# Moments of the local density of states as closed walks

## The theorem

**Student:** The density of states is defined through eigenvalues. How can counting paths on a lattice say anything about it when nothing has been diagonalised?

**Lecturer:** Through its moments, and from three premises. First, the electrons are independent and described by a Hermitian Hamiltonian $H$ with elements $H_{ij}=\langle i|H|j\rangle$. Second, the orbitals $|i\rangle$, one per site, are orthonormal and span the state space of the model:

$$\langle i|j\rangle=\delta_{ij},\qquad \sum_j |j\rangle\langle j|=1. \tag{1}$$

Third, the number of sites is finite for now. Then $H$ has a complete orthonormal set of eigenstates $|\alpha\rangle$ with energies $E_\alpha$. Define the local density of states per spin on site $i$, and its moments, by

$$\rho_i(E)=\sum_\alpha |\langle i|\alpha\rangle|^2\,\delta(E-E_\alpha),\qquad \mu_p(i)=\int E^p\rho_i(E)\,dE, \tag{2}$$

for $p=0,1,2,\dots$

**Student:** That definition contains every eigenvalue and every eigenvector.

**Lecturer:** They drop out. Integrating over the delta functions gives

$$\mu_p(i)=\sum_\alpha \langle i|\alpha\rangle E_\alpha^p\langle\alpha|i\rangle .$$

Since $H^p|\alpha\rangle=E_\alpha^p|\alpha\rangle$ and the eigenstates are complete, $\sum_\alpha|\alpha\rangle E_\alpha^p\langle\alpha|=H^p$. Therefore

$$\mu_p(i)=\langle i|H^p|i\rangle. \tag{3}$$

In particular $\mu_0=1$, so the non-negative function $\rho_i$ is a probability distribution, with mean $\mu_1=H_{ii}$. Now insert the identity (1) between each pair of neighbouring factors of $H$:

$$\mu_p(i)=\sum_{j_1,\dots,j_{p-1}}H_{ij_1}H_{j_1j_2}\cdots H_{j_{p-1}i}. \tag{4}$$

Each term belongs to a sequence $i\to j_1\to\dots\to j_{p-1}\to i$, a closed walk of $p$ steps, and its value is the product of the matrix elements along the walk. Equations (3) and (4) are the Cyrot-Lackmann moments theorem.

**Student:** Surely a walk that retraces its steps counts something twice.

**Lecturer:** The indices in (4) run independently, so every sequence is a separate term. A walk may revisit sites, pass through $i$ on the way, or stay on a site $j$ for one step with the factor $H_{jj}$. For three distinct sites $i$, $j$, $k$, the walks $i\to j\to k\to i$ and $i\to k\to j\to i$ are different sequences, and both count.

**Student:** And if the orbitals overlap?

**Lecturer:** Then (1) fails. With an invertible overlap matrix $S_{ij}=\langle i|j\rangle$, the identity is $\sum_{jk}|j\rangle(S^{-1})_{jk}\langle k|$, and a factor $S^{-1}$ stands between successive factors of $H$. Orthonormality is the premise that gives (4) its form.

**Student:** You also assumed finitely many sites. A crystal with a surface has infinitely many.

**Lecturer:** Call a non-zero off-diagonal element a hop. A closed walk that reaches a site $d$ hops away needs at least $d$ steps out and $d$ steps back, so $2d\le p$. Thus $\mu_p(i)$ is the same for every cluster that contains all sites within $p/2$ hops of $i$.

For an infinite lattice, assume that the matrix elements and the number of neighbours per site are bounded. Then $H$ is a bounded operator, and the spectral theorem supplies a distribution $\rho_i$ on a finite energy interval that obeys (3). The work needed for one moment of given order does not grow with the system, so the work for all sites grows linearly with their number.

**Student:** Couldn't two different distributions share all their moments?

**Lecturer:** Not on a finite interval. Equal moments give equal integrals for every polynomial. By the Weierstrass theorem, polynomials approximate any continuous function uniformly there, so the two distributions give equal integrals for every continuous function and coincide.

## The s band

**Lecturer:** Now set all on-site energies to zero. Take $H_{ij}=-t$, with $t>0$, between nearest neighbours, and zero otherwise. Every walk of $p$ steps along bonds then has the same weight:

$$\mu_p(i)=(-t)^p\,W_p(i), \tag{5}$$

where $W_p(i)$ is the number of closed $p$-step walks from $i$.

No walk closes in one step, so $\mu_1=0$. A two-step walk goes to one of the $z_i$ neighbours and returns. A three-step walk visits three distinct sites, because consecutive sites must differ; these form a triangle of bonds, which can be traversed in two directions. With $T_i$ triangles through $i$,

$$\mu_2(i)=z_i t^2,\qquad \mu_3(i)=-2T_i t^3. \tag{6}$$

Since the mean vanishes, the root-mean-square width of $\rho_i$ is $\sigma_i=\sqrt{\mu_2(i)}=t\sqrt{z_i}$.

**Student:** I distrust that minus sign. I can reverse the sign of any hopping element by redefining an orbital.

**Lecturer:** Replace $|j\rangle$ by $e^{i\theta_j}|j\rangle$, with real phases $\theta_j$. Then $H_{jk}$ acquires the factor $e^{i(\theta_k-\theta_j)}$. A closed walk leaves each site as often as it enters it, so the phases cancel in every term of (4).

Check the sign on an isolated triangle. The symmetric state has energy $-2t$, and the two states orthogonal to it have energy $+t$. The three sites are equivalent, so each local moment is one third of the sum over levels:

$$\mu_3=\tfrac13\left[(-2t)^3+2t^3\right]=-2t^3 .$$

This is (6) with $T_i=1$.

**Student:** Without triangles the third moment vanishes. Does that make the spectrum symmetric?

**Lecturer:** Not by itself, since a ring of five bonds would still contribute to $\mu_5$. Suppose the lattice is bipartite, meaning that its sites fall into two classes and every bond joins one class to the other. A closed walk then has an even number of steps, and all odd moments vanish. Hence $\rho_i(E)$ and $\rho_i(-E)$ have the same moments and are equal. The chain, the square lattice and the nearest-neighbour bcc lattice are bipartite, as is any part cut from them.

## Chain, square lattice and chain end

**Lecturer:** Take $2n$ steps of $\pm1$ along an infinite chain. A net displacement $-2d$ requires $n+d$ steps to the left and $n-d$ to the right. Choosing which steps go left gives

$$N_{2n}(d)=\binom{2n}{n+d} \tag{7}$$

walks, with $N_{2n}(d)=0$ for $|d|>n$. Closed walks have $d=0$, so

$$\mu_{2n}^{\text{chain}}=\binom{2n}{n}t^{2n}. \tag{8}$$

**Student:** I would have integrated over the band $E(k)=-2t\cos k$, with unit spacing. Why should that give a binomial coefficient?

**Lecturer:** Write $2\cos k=e^{ik}+e^{-ik}$. The average over $k$ keeps the constant term of the binomial expansion:

$$\frac{1}{2\pi}\int_{-\pi}^{\pi}\left(e^{ik}+e^{-ik}\right)^{2n}dk=\binom{2n}{n}.$$

Each choice of $e^{ik}$ or $e^{-ik}$ is one step to the right or to the left.

**Student:** On the square lattice a step changes either $x$ or $y$. The two directions compete for steps, so I cannot just square the chain result.

**Lecturer:** Use $u=x+y$ and $v=x-y$. The four steps become $(\Delta u,\Delta v)=(\pm1,\pm1)$, with each sign combination occurring once. A walk is therefore a pair of independent chain walks, each of $2n$ steps, and it closes when both close:

$$\mu_{2n}^{\text{square}}=\binom{2n}{n}^2t^{2n}. \tag{9}$$

**Student:** An end spoils that counting. If the sites are $0,1,2,\dots$, whether I may step left depends on where I am.

**Lecturer:** Count the closed walks from $0$ on the infinite chain, then subtract those that touch the missing site $-1$. For such a walk, reverse every step after the first visit to $-1$. The new walk ends at $-2$.

Conversely, any walk from $0$ to $-2$ must pass through $-1$, and the same reversal turns it back into a closed walk that touches $-1$. The correspondence is one to one, so the forbidden walks number $N_{2n}(1)$. Using $\binom{2n}{n+1}=\frac{n}{n+1}\binom{2n}{n}$,

$$\mu_{2n}^{\text{end}}=\left[\binom{2n}{n}-\binom{2n}{n+1}\right]t^{2n}=\frac{1}{n+1}\binom{2n}{n}t^{2n}. \tag{10}$$

The coefficient is the Catalan number $C_n$.

**Student:** Can you confirm that without the reflection?

**Lecturer:** The eigenstates of the half chain have amplitudes $\sqrt{2/\pi}\,\sin[k(j+1)]$ on site $j$, with $0<k<\pi$ and $E=-2t\cos k$; they vanish at $j=-1$ as required. Dividing the weight on site $0$ by $|dE/dk|=2t\sin k$ gives

$$\rho_0(E)=\frac{\sqrt{4t^2-E^2}}{2\pi t^2},\qquad |E|\le 2t .$$

For its moments, integrate over $k$, put $\sin^2k=1-\tfrac14(2\cos k)^2$, and use the chain integral twice:

$$\frac{2}{\pi}\int_0^\pi\sin^2k\,(2\cos k)^{2n}dk=2\binom{2n}{n}-\frac12\binom{2n+2}{n+1}.$$

Because $\binom{2n+2}{n+1}=\frac{2(2n+1)}{n+1}\binom{2n}{n}$, the right side is $C_n$.

## The bcc (110) surface

**Student:** Does any of this survive in three dimensions, with a surface?

**Lecturer:** Both the factorisation and the reflection do. With cubic lattice constant $a$, the bcc sites are $\frac a2(x_1,x_2,x_3)$, where the three integers are all even or all odd. The eight nearest-neighbour steps are $(\pm1,\pm1,\pm1)$. A bulk walk is three independent chain walks, so

$$W_{2n}^{\text{bulk}}=\binom{2n}{n}^3. \tag{11}$$

Label the (110) layers by the integer $\ell=(x_1+x_2)/2$, and put $m=(x_1-x_2)/2$. Each step changes $x_3$ by $\pm1$ and, independently, either $\ell$ or $m$ by $\pm1$. Thus four neighbours lie in the same layer and two in each adjacent layer.

Make the surface by removing all layers with $\ell<0$. Assume that the remaining atoms keep their positions, their zero on-site energy and their hopping $-t$. An atom in layer $0$ loses two neighbours and has $z=6$.

For a walk starting in layer $\ell$, the forbidden closed walks are those that touch layer $-1$. After the first such visit, reverse every change of $\ell$, leaving the changes of $m$ and $x_3$ as they are. This maps allowed steps onto allowed steps and is one to one, as for the chain. The new walk ends in layer $-2-\ell$ with $\Delta m=\Delta x_3=0$, so

$$\Delta x_1=\Delta x_2=-2(\ell+1).$$

By (7) there are $N_{2n}(\ell+1)^2N_{2n}(0)$ such walks. Subtracting them from (11),

$$W_{2n}(\ell)=\binom{2n}{n}\left[\binom{2n}{n}^2-\binom{2n}{n+\ell+1}^2\right]. \tag{12}$$

For the surface atom the ratio of the two binomial coefficients is $n/(n+1)$, which gives

$$\mu_{2n}^{\text{surf}}=\frac{2n+1}{(n+1)^2}\binom{2n}{n}^3t^{2n}. \tag{13}$$

At $n=1$ this is $6t^2$, in agreement with (6).

**Student:** An atom in layer $1$ has all eight neighbours. Is it a bulk atom?

**Lecturer:** Its second moment has the bulk value, but its fourth does not. The subtracted term in (12) first appears at $n=\ell+1$. Layer $\ell$ therefore first differs from the bulk in the moment of order $2\ell+2$, the length of the shortest closed walk that reaches a missing site.

**Student:** At least the smaller second moment must pull in the band edges at the surface.

**Lecturer:** It does not. For a probability distribution on a finite interval, $\mu_{2n}^{1/2n}$ tends to the largest $|E|$ in its support; this is the theorem that $L^p$ norms tend to the supremum norm. Now $\binom{2n}{n}$ is the largest of $2n+1$ terms that sum to $4^n$, so

$$\frac{4^n}{2n+1}\le\binom{2n}{n}\le4^n .$$

Its $2n$-th root tends to $2$, and (11) gives the bulk edges $\pm8t$. The $2n$-th root of the extra factor in (13) tends to $1$, so the surface distribution has the same edges.

## Numerical illustration

**Student:** Then what changes for an atom on a sodium (110) surface?

**Lecturer:** Represent it by the bcc s-band model just defined, with an assumed hopping parameter $t$ of 0.5 eV. The results belong to this model, not to the real metal. The odd moments vanish, and (5), (11) and (12) give:

| Site | $W_2$ | $W_4$ | $W_6$ | $\mu_2$ (eV²) | $\mu_4$ (eV⁴) | $\mu_4/\mu_2^2$ |
|---|---|---|---|---|---|---|
| Surface, $\ell=0$ | 6 | 120 | 3500 | 1.50 | 7.50 | 3.333 |
| Subsurface, $\ell=1$ | 8 | 210 | 7280 | 2 | 13.1 | 3.281 |
| Bulk | 8 | 216 | 8000 | 2 | 13.5 | 3.375 |

The root-mean-square width falls from 1.41 eV in the bulk to 1.22 eV at the surface. The ratio is $\sqrt{6/8}$, or 0.866, whatever the value of $t$.

**Student:** So the surface distribution is the bulk one compressed by that factor?

**Lecturer:** A uniform compression would preserve $\mu_4/\mu_2^2$ and move the edges inward. Here that ratio falls from 3.375 to 3.333, while both distributions extend to ±4 eV. Removing two of the eight neighbours changes the shape of the distribution between fixed edges and reduces its root-mean-square width by 13.4 percent.

The surface curve stays below the bulk curve, yet both climb towards the same band edge, $8t=4$ eV. They show $\mu_p^{1/p}$ from (11) and (13) for $t=0.5$ eV, continued smoothly between the even orders $p=2n$. At $p=2$ they give the two different root-mean-square widths, while the high moments are governed by the common edges.

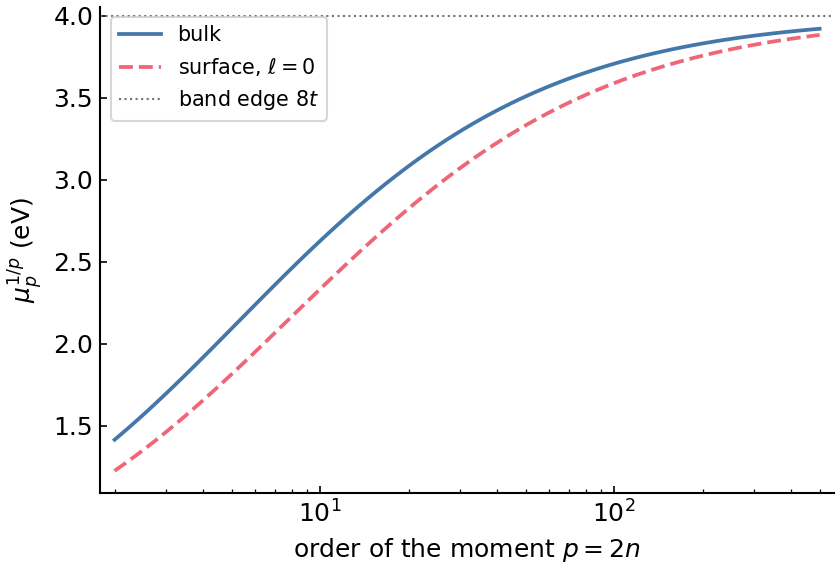

